\section*{Critical angle of a metal barrier film close to an absorption edge}

A flat, homogeneous film has the refractive index $n=1-\delta+i\beta$ for fields that vary as $e^{-i\omega t}$. The grazing angle $\theta$ is measured from the surface, and the beam arrives from vacuum. The critical angle is defined by the real part of the index as $\theta_c=\sqrt{2\delta}$, with $0<\delta\ll 1$.

This page treats a model metal barrier film. Its assumed parameters are $Z=$ 40 electrons per atom, an atomic density $N_a=$ 4 × 10²² cm$^{-3}$ and a K edge at $\hbar\omega_K=$ 18 keV. The source is a single line that stands for Mo K$\alpha$, with an assumed photon energy of 17.5 keV. The wavelength is then $\lambda=2\pi c/\omega=$ 0.708 \AA. All results below belong to this model.

\subsection*{Common starting point}

An electron bound with resonance frequency $\omega_j$ in a field $E$ obeys $m\ddot x=-m\omega_j^2x-eE$. Its steady response is
\begin{equation}
x=\frac{eE}{m(\omega^2-\omega_j^2)},\qquad
p=-ex=-\frac{e^2E}{m(\omega^2-\omega_j^2)} .
\end{equation}
Let an atom carry oscillator strengths $f_j$ at the frequencies $\omega_j$. The Thomas--Reiche--Kuhn sum rule, for nonrelativistic electrons in a local potential, gives $\sum_j f_j=Z$. With the local field taken equal to the mean field, the susceptibility is
\begin{equation}
\chi=-\frac{N_ae^2}{\varepsilon_0m\omega^2}\,f,\qquad
f=\sum_j f_j\,\frac{\omega^2}{\omega^2-\omega_j^2} .
\label{eq:f}
\end{equation}
For $|\chi|\ll1$, $n=\sqrt{1+\chi}\approx1+\chi/2$. The classical electron radius is $r_e=e^2/(4\pi\varepsilon_0mc^2)$, so that
\begin{equation}
\delta=\frac{r_e\lambda^2N_a}{2\pi}\,f .
\label{eq:delta}
\end{equation}
When absorption is present, $f$ in this equation denotes the real part of the sum.

\subsection*{Wrong attempt: do not use}

\textbf{The following argument is wrong, and so is its answer.}

``X-rays have a high frequency, so every electron responds as if it were free:
\begin{equation}
\frac{\omega^2}{\omega^2-\omega_j^2}=1\quad\text{for every } j .
\label{eq:slip}
\end{equation}
Hence $f=Z$. With the electron density $n_e=ZN_a$,
\begin{equation}
\delta=\frac{r_e\lambda^2n_e}{2\pi},\qquad
\theta_c=\lambda\sqrt{\frac{r_en_e}{\pi}} .
\label{eq:free}
\end{equation}
The film has $\delta=$ 3.60 × 10⁻⁶ and a critical angle of 2.68 mrad.''

\subsection*{The symptom}

Equation~(\ref{eq:free}) can be solved for the electron density:
\begin{equation}
n_e=\frac{\pi\theta_c^2}{r_e\lambda^2} .
\end{equation}
One film has one electron density, so readings at two photon energies must return the same value. Take two made-up readings of $\theta_c$, each rounded to within 0.005 mrad:

\begin{center}
\begin{tabular}{lll}
Photon energy (keV) & $\theta_c$ (mrad) & $n_e$ from the attempt (cm$^{-3}$)\\
\hline
17.5 & 2.56 & 1.46 × 10²⁴\\
25.5 & 1.84 & 1.60 × 10²⁴
\end{tabular}
\end{center}

The first density lies 8.83\,\% below the second. Since $n_e\propto\theta_c^2$, rounding accounts to first order for a difference of at most 0.93\,\%. The two values contradict each other, so at least one of the energies violates the premise of the attempt.

\subsection*{The faulty line}

The fault is equation~(\ref{eq:slip}). It requires $\omega_j\ll\omega$ for every oscillator that carries strength. The line at 17.5 keV lies below the K edge at 18 keV, so the K-shell oscillators have $\omega_j>\omega$. Their terms in equation~(\ref{eq:f}) are negative, while the attempt counts them as positive.

\subsection*{Mended derivation}

Separate the free-electron value from the dispersion correction $f'$:
\begin{equation}
f=Z+f',\qquad
f'=\sum_j f_j\,\frac{\omega_j^2}{\omega^2-\omega_j^2} .
\end{equation}
This follows from $\omega^2/(\omega^2-\omega_j^2)=1+\omega_j^2/(\omega^2-\omega_j^2)$ and the sum rule.

The model places a strength $g_K=$ 1.2 (assumed) in the K-shell continuum. The remaining strength $Z-g_K$ lies at frequencies far below $\omega$ and adds nothing to $f'$ in the limit $\omega_j/\omega\to0$. The K-shell strength per unit frequency is assumed to fall as the inverse cube above the edge:
\begin{equation}
g(\omega')=\frac{2g_K\omega_K^2}{\omega'^3}\quad(\omega'>\omega_K),
\qquad \int_{\omega_K}^{\infty}g(\omega')\,d\omega'=g_K .
\end{equation}
Put $x=\omega/\omega_K$ and $s=\omega'/\omega_K$, then substitute $t=1/s^2$:
\begin{equation}
f'=2g_K\,\mathrm{P}\!\!\int_1^\infty\frac{ds}{s(x^2-s^2)}
=g_K\,\mathrm{P}\!\!\int_0^1\frac{dt}{x^2t-1} .
\end{equation}
The symbol P denotes the principal value, which is needed when $x>1$. For $x<1$ the integrand has no pole. The integral gives, for $x\neq1$,
\begin{equation}
f'=\frac{g_K}{x^2}\ln\left|x^2-1\right| .
\label{eq:fprime}
\end{equation}

Two limits check the result. For $x\to\infty$, $f'\to0$ and equation~(\ref{eq:free}) returns: this is the case far above the edge. For $x\to0$, taken in equation~(\ref{eq:fprime}) alone, $f'\to-g_K$: the K-shell strength drops out of the response.

It remains to connect $\delta$ with the angle. Without absorption, Snell's law reads $\cos\theta=(1-\delta)\cos\theta'$, where $\theta'$ is the grazing angle inside the film. Total reflection begins at $\theta'=0$, where $\cos\theta_c=1-\delta$. Expanding the cosine to second order gives $\theta_c^2=2\delta$, in agreement with the definition above. With equation~(\ref{eq:delta}),
\begin{equation}
\boxed{\;\delta=\frac{r_e\lambda^2N_a}{2\pi}(Z+f'),\qquad
\theta_c=\lambda\sqrt{\frac{r_eN_a(Z+f')}{\pi}}\;}
\label{eq:result}
\end{equation}
The root requires $Z+f'>0$.

\subsection*{Size of the error}

At 17.5 keV the frequency ratio is $x=$ 0.972, and equation~(\ref{eq:fprime}) gives $f'=$ −3.69. The K shell as a whole contributes $g_K+f'=$ −2.49 to $f$, where the attempt counted $+g_K$. The two answers compare as follows:

\begin{center}
\begin{tabular}{lll}
Quantity & Wrong attempt & Mended\\
\hline
$f$ & 40 & 36.3\\
$\delta$ & 3.60 × 10⁻⁶ & 3.27 × 10⁻⁶\\
$\theta_c$ (mrad) & 2.68 & 2.56
\end{tabular}
\end{center}

The attempt overstates $\delta$ by 10.2\,\% and the critical angle by 4.95\,\%. The angle has the smaller relative error because it depends on the square root of $\delta$. If a measured angle is instead converted into a density with $f=Z$, the density comes out too low by 9.22\,\%.

The mended formula also removes the symptom. At 25.5 keV, $x=$ 1.42 lies close to $\sqrt2$, where the logarithm in equation~(\ref{eq:fprime}) vanishes, and $f'=$ 0.0041. Solving equation~(\ref{eq:result}) for the atomic density,
\begin{equation}
N_a=\frac{\pi\theta_c^2}{r_e\lambda^2(Z+f')} ,
\end{equation}
gives 4.01 × 10²² cm$^{-3}$ from the first reading and 3.99 × 10²² cm$^{-3}$ from the second. They differ by 0.44\,\%, which is within the rounding allowance.

The mended $f=Z+f'$ is compared with the attempt's constant $f=Z$ in the figure, as a function of the distance of the photon energy from the K edge, with $Z=$ 40, $g_K=$ 1.2 and $\hbar\omega_K=$ 18 keV held fixed. Close to the edge the mended value falls well below $Z$ on both sides. Farther away, the branch above the edge crosses $Z$ at a distance of 7.46 keV, next to the point for the second photon energy, while the branch below the edge stays under $Z$.

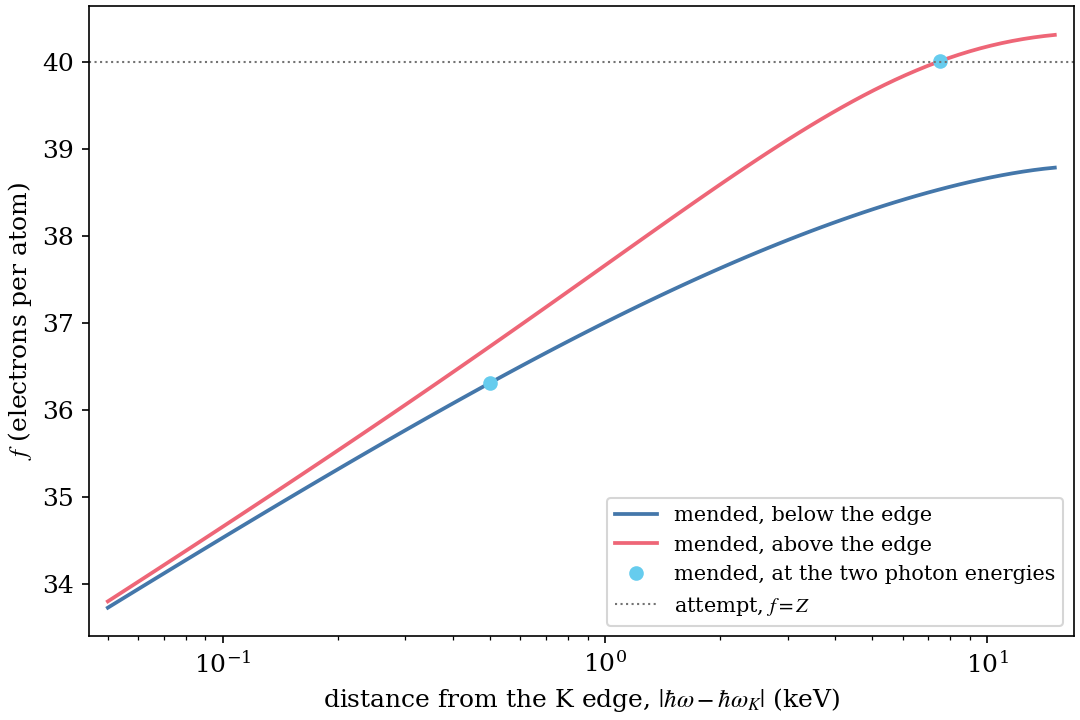

\subsection*{Rule for the group}

Before setting $f=Z$, compare the photon energy with the edges of every element in the film. If an edge is close, evaluate $f'$ at the photon energy in use and insert $Z+f'$ in equation~(\ref{eq:result}). In this model the relative error of $\delta$ from leaving it out is $-f'/(Z+f')$, which is positive when $f'$ is negative and $Z+f'>0$.